# Copper and tin thicknesses for a bond stopped at Cu₆Sn₅

In a transient-liquid bond, a low-melting metal B melts between films of a higher-melting metal A and is consumed by forming an intermetallic compound A$_m$B$_n$. The films must hold enough A to bind every atom of B. With $h_A$ and $h_B$ the total film thicknesses and $V_A$ and $V_B$ the volumes per atom, the condition is

$$
\frac{h_A}{h_B}\;\ge\;\frac{m}{n}\,\frac{V_A}{V_B}.
$$

The derivation counts atoms before and after the reaction. It then gives the thickness left over, the change of the bond line, the allowance for thickness tolerances, and the extra copper needed if some tin goes on to Cu₃Sn.

## Premises and conventions

**Closed inventory.** All atoms of A and B in the joint come from the deposited films, and all of them stay in the joint. Nothing is squeezed out, and neither metal reacts with a barrier, an adhesion layer or the ambient.

**Common area.** All films have uniform thickness and cover the same area $S$.

**One compound.** The final joint contains the compound A$_m$B$_n$ at its fixed composition, together with any unreacted A or B as separate elements. For a bond stopped at Cu₆Sn₅, A is Cu, B is Sn, $m=6$ and $n=5$. Cu₃Sn is absent until a later section admits it.

**Completion.** The reaction runs until A or B is exhausted, and the process is stopped there.

**Total thickness.** $h_A$ is the sum of the thicknesses of all A films on both bonded parts, and $h_B$ is the corresponding sum for B:

$$
h_A=h_{A,1}+h_{A,2},\qquad h_B=h_{B,1}+h_{B,2}.
$$

**Atomic volume.** $V_A$ is the volume of the A film divided by the number of atoms in it, and $V_B$ is defined likewise. Thicknesses and atomic volumes refer to the solid films before bonding, at one reference temperature. Melting changes the volume of B but not its number of atoms, so the density of the liquid does not enter.

## Step 1: Turn thickness into a number of atoms

A slice of the A films with thickness $dz$ has volume $S\,dz$ and holds $S\,dz/V_A$ atoms. Adding the slices over the total thickness gives

$$
N_A=\int_0^{h_A}\frac{S}{V_A}\,dz=\frac{S\,h_A}{V_A},
\qquad
N_B=\frac{S\,h_B}{V_B}.
$$

Here $N_A$ denotes the number of A atoms, not the Avogadro constant. Dividing the two counts removes the area:

$$
\frac{N_A}{N_B}=\frac{h_A}{h_B}\,\frac{V_B}{V_A}.
$$

A thickness ratio is therefore converted into an atom ratio by the factor $V_B/V_A$. If B has the larger atomic volume, a B film holds fewer atoms than an A film of equal thickness.

## Step 2: Write the atom balance

The reaction is

$$
m\,\mathrm{A}+n\,\mathrm{B}\;\rightarrow\;\mathrm{A}_m\mathrm{B}_n .
$$

Let $\xi$ be the number of formula units formed. Each contains $m$ atoms of A and $n$ atoms of B, so the unreacted atoms number

$$
N_A^{\text{left}}=N_A-m\xi,\qquad
N_B^{\text{left}}=N_B-n\xi .
$$

Neither number can be negative. Hence

$$
\xi\le\frac{N_A}{m},\qquad \xi\le\frac{N_B}{n}.
$$

The reaction reaches its end at the smaller of these two bounds:

$$
\xi_{\text{end}}=\min\!\left(\frac{N_A}{m},\frac{N_B}{n}\right).
$$

## Step 3: Require that no B remains

Complete conversion of B means $N_B^{\text{left}}=0$, which fixes

$$
\xi=\frac{N_B}{n}.
$$

This value must also respect the bound set by A:

$$
\frac{N_B}{n}\le\frac{N_A}{m}
\quad\Longleftrightarrow\quad
\frac{N_A}{N_B}\ge\frac{m}{n}.
$$

The multiplication used here preserves the inequality because $m$, $n$ and $N_B$ are positive. Inserting the atom ratio from Step 1 gives

$$
\frac{h_A}{h_B}\,\frac{V_B}{V_A}\ge\frac{m}{n}.
$$

Multiplication by the positive number $V_A/V_B$ yields

$$
\boxed{\;\frac{h_A}{h_B}\ge r_{\min},\qquad
r_{\min}=\frac{m}{n}\,\frac{V_A}{V_B}\;}
$$

The condition is necessary, because a smaller ratio would require a negative number of A atoms at complete conversion. Under the completion premise it is also sufficient: when it holds, $\xi_{\text{end}}=N_B/n$ and no B remains.

For the two copper–tin compounds the result reads

$$
r_{\min}(\mathrm{Cu_6Sn_5})=\frac{6}{5}\,\frac{V_{\mathrm{Cu}}}{V_{\mathrm{Sn}}},
\qquad
r_{\min}(\mathrm{Cu_3Sn})=3\,\frac{V_{\mathrm{Cu}}}{V_{\mathrm{Sn}}}.
$$

The atomic volumes cancel when these are compared. Full conversion to Cu₃Sn needs $3/(6/5)=5/2$ times as much copper as full conversion to Cu₆Sn₅, for the same tin.

### The same result from densities

Let $W_A$ and $W_B$ be the molar masses and $\rho_A$ and $\rho_B$ the film densities. The volume per atom is the molar mass divided by the density and by the Avogadro constant. That constant cancels in the ratio, so

$$
r_{\min}=\frac{m\,W_A/\rho_A}{n\,W_B/\rho_B}
=\frac{m\,W_A\,\rho_B}{n\,W_B\,\rho_A}.
$$

The mass per area of each metal is its density times its thickness. At $h_A=r_{\min}h_B$ the mass fraction of A in the films is therefore

$$
\frac{\rho_Ah_A}{\rho_Ah_A+\rho_Bh_B}
=\frac{mW_A}{mW_A+nW_B},
$$

which is the mass fraction of A in the compound. At the minimum ratio the films have the composition of the compound.

### Films of unequal area

If A covers area $S_A$ and B covers area $S_B$, the counts become $N_A=S_Ah_A/V_A$ and $N_B=S_Bh_B/V_B$. Step 3 then gives a condition on film volumes:

$$
\frac{S_Ah_A}{S_Bh_B}\ge\frac{m}{n}\,\frac{V_A}{V_B}.
$$

This form assumes that all the A counted in $S_Ah_A$ can take part in the reaction. The remaining sections return to equal areas.

## Step 4: Find what is left over

If the condition holds, the reaction consumes $mN_B/n$ atoms of A. Multiplying by $V_A/S$ converts this number into a consumed thickness:

$$
h_A^{\text{used}}
=\frac{m}{n}\,\frac{V_A}{V_B}\,h_B
=r_{\min}h_B .
$$

The remaining A has the equivalent thickness

$$
h_A^{\text{left}}=h_A-r_{\min}h_B .
$$

If the condition fails, A is exhausted first and $\xi_{\text{end}}=N_A/m$. The B left over, expressed as solid thickness at the reference temperature, is

$$
h_B^{\text{left}}
=h_B-\frac{n}{m}\,\frac{V_B}{V_A}\,h_A
=h_B-\frac{h_A}{r_{\min}} .
$$

Both expressions vanish at $h_A/h_B=r_{\min}$, where A and B run out together.

### Total copper and copper on each side

The condition concerns the total of A. It does not say how much A each bonded part supplies. Let part $i$ lose the thickness $u_i$, so that

$$
u_1+u_2=r_{\min}h_B,\qquad 0\le u_i\le h_{A,i}.
$$

Neither loss can exceed the sum, so $u_i\le r_{\min}h_B$. It follows that A is certain to remain on part $i$ if

$$
h_{A,i}>r_{\min}h_B,
$$

where $h_B$ is still the total thickness of B from both parts. This requirement applies to one part alone and is stricter than the condition on the total.

If part 2 has less A than this, its film may be used up. Part 1 must then supply at least

$$
u_1\ge r_{\min}h_B-h_{A,2}.
$$

## Step 5: Find the change of bond-line thickness

Let $\Omega$ be the volume of one formula unit A$_m$B$_n$ at the reference temperature. As a further premise, the compound is free of pores and fills the same area $S$. After $\xi$ formula units have formed, the total thickness is

$$
H(\xi)=\frac{(N_A-m\xi)V_A+(N_B-n\xi)V_B+\xi\Omega}{S}.
$$

Its derivative is constant:

$$
\frac{dH}{d\xi}=\frac{\Omega-mV_A-nV_B}{S}.
$$

Integrating from $\xi=0$ to $\xi=N_B/n=Sh_B/(nV_B)$ gives the change at complete conversion:

$$
\Delta H=h_B\,\frac{\Omega-mV_A-nV_B}{nV_B}.
$$

The compound layer itself has thickness

$$
h_{\text{comp}}=\frac{\xi\Omega}{S}=h_B\,\frac{\Omega}{nV_B}.
$$

The bond line shrinks if a formula unit occupies less volume than the atoms from which it formed, that is, if $\Omega<mV_A+nV_B$. The minimum thickness ratio contains no $\Omega$, because it depends on the number of atoms in the compound and not on their packing there.

## Step 6: Allow for thickness tolerances

Let $\bar h_A$ and $\bar h_B$ be nominal total thicknesses. The actual totals lie within relative tolerances $\delta_A$ and $\delta_B$, with $0\le\delta_A<1$ and $\delta_B\ge0$:

$$
(1-\delta_A)\bar h_A\le h_A\le(1+\delta_A)\bar h_A,
$$

$$
h_B\le(1+\delta_B)\bar h_B .
$$

The ratio $h_A/h_B$ rises with $h_A$ and falls with $h_B$. Its lowest value therefore combines the thinnest A with the thickest B. Requiring that this value still reach $r_{\min}$ gives

$$
\frac{(1-\delta_A)\bar h_A}{(1+\delta_B)\bar h_B}\ge r_{\min}
\quad\Longleftrightarrow\quad
\bar h_A\ge r_{\min}\,\bar h_B\,\frac{1+\delta_B}{1-\delta_A}.
$$

## Step 7: Admit some Cu₃Sn

Now relax the one-compound premise for copper and tin. Let a fraction $f$ of the tin atoms end in Cu₃Sn and the fraction $1-f$ in Cu₆Sn₅. Each tin atom binds 3 copper atoms in the first compound and 6/5 in the second. Full conversion of tin then needs

$$
\frac{N_{\mathrm{Cu}}}{N_{\mathrm{Sn}}}
\ge \frac{6}{5}(1-f)+3f
=\frac{6}{5}+\frac{9}{5}f .
$$

The extra term agrees with the balanced reaction

$$
\mathrm{Cu_6Sn_5}+9\,\mathrm{Cu}\rightarrow5\,\mathrm{Cu_3Sn},
$$

which takes up 9 copper atoms for every 5 tin atoms.

Write $q=N_{\mathrm{Cu}}/N_{\mathrm{Sn}}$. If $6/5\le q\le3$ and the reaction continues until both elements are consumed, the inequality becomes an equality and

$$
f=\frac{5q-6}{9}.
$$

At $q=6/5$ this gives $f=0$, and at $q=3$ it gives $f=1$. Between these limits the atom inventory permits further conversion to Cu₃Sn. A joint with copper left over thus remains at Cu₆Sn₅ by the premise that the process is stopped there, not because copper has run out.

## Numerical illustration: a two-sided Cu–Sn stack stopped at Cu₆Sn₅

Consider a model Cu–Sn couple. Its volumes are assumed parameters:

- volume per copper atom: 12 Å³
- volume per tin atom: 27 Å³
- volume per Cu₆Sn₅ formula unit: 195 Å³

The two parts carry these given nominal films of equal area:

- Part 1: 440 nm of Cu and 300 nm of Sn
- Part 2: 80 nm of Cu and 200 nm of Sn

**Totals.** The stack holds 520 nm of Cu and 500 nm of Sn. Its thickness ratio is 1.04.

**Minimum ratio.** For Cu₆Sn₅ the model gives

$$
r_{\min}=\frac{6}{5}\,\frac{V_{\mathrm{Cu}}}{V_{\mathrm{Sn}}},
$$

which equals 0.533. The stack exceeds this value, so all the tin can be converted. Full conversion to Cu₃Sn would need a ratio of 1.33, which the stack does not reach.

**Copper used and left.** The tin consumes $r_{\min}h_{\mathrm{Sn}}$, or 266.7 nm of Cu. The copper left over amounts to 253.3 nm.

**Copper on each part.** Part 1 has more copper than the whole reaction consumes, so at least 173.3 nm remains there. Part 2 has less, so its copper may be used up. Part 1 must supply at least 186.7 nm.

**Tolerance.** Let the total copper and tin thicknesses have given relative tolerances of 0.1 and 0.1. The nominal copper total must then be at least 325.9 nm. The stack meets this requirement.

**Bond line.** The Cu₆Sn₅ layer is 722.2 nm thick. Together with the remaining copper it gives a bond line of 975.6 nm, compared with 1020.0 nm before the reaction. The change is -44.4 nm, a shrinkage.

The total copper thickness $h_{\mathrm{Cu}}$ is varied in the plot, which shows the thicknesses of Cu₆Sn₅, leftover tin and leftover copper at the end of the reaction, with the tin total fixed at 500 nm and the assumed volumes unchanged. Below 266.7 nm of copper, some tin remains and the compound layer thickens in proportion to the copper supplied. Above it, the tin is gone, the layer keeps its thickness, and all additional copper is left over.

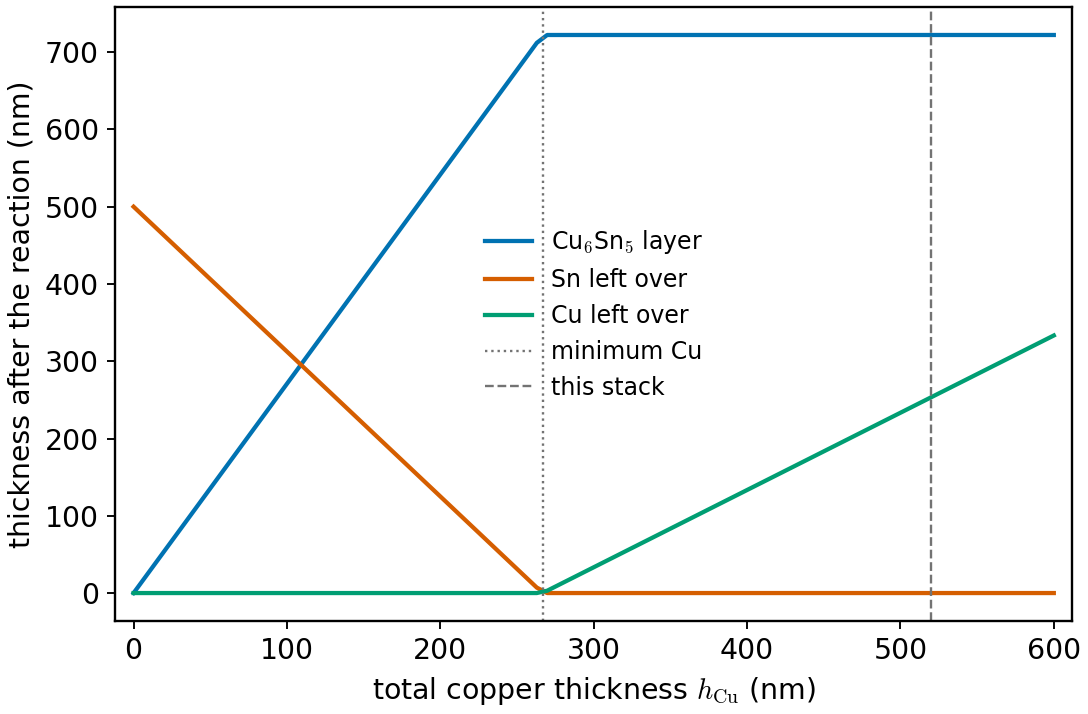

**If the reaction continued.** The stack contains 2.34 copper atoms per tin atom. Consuming all the copper would place a fraction 0.633 of the tin atoms in Cu₃Sn. Stopping at Cu₆Sn₅ means ending the process when the tin is exhausted, while the calculated 253.3 nm of copper is still unreacted.

These values belong to the model with the assumed volumes. For that model, the minimum total thickness ratio for complete conversion of tin to Cu₆Sn₅ is $h_{\mathrm{Cu}}/h_{\mathrm{Sn}}=$ 0.533.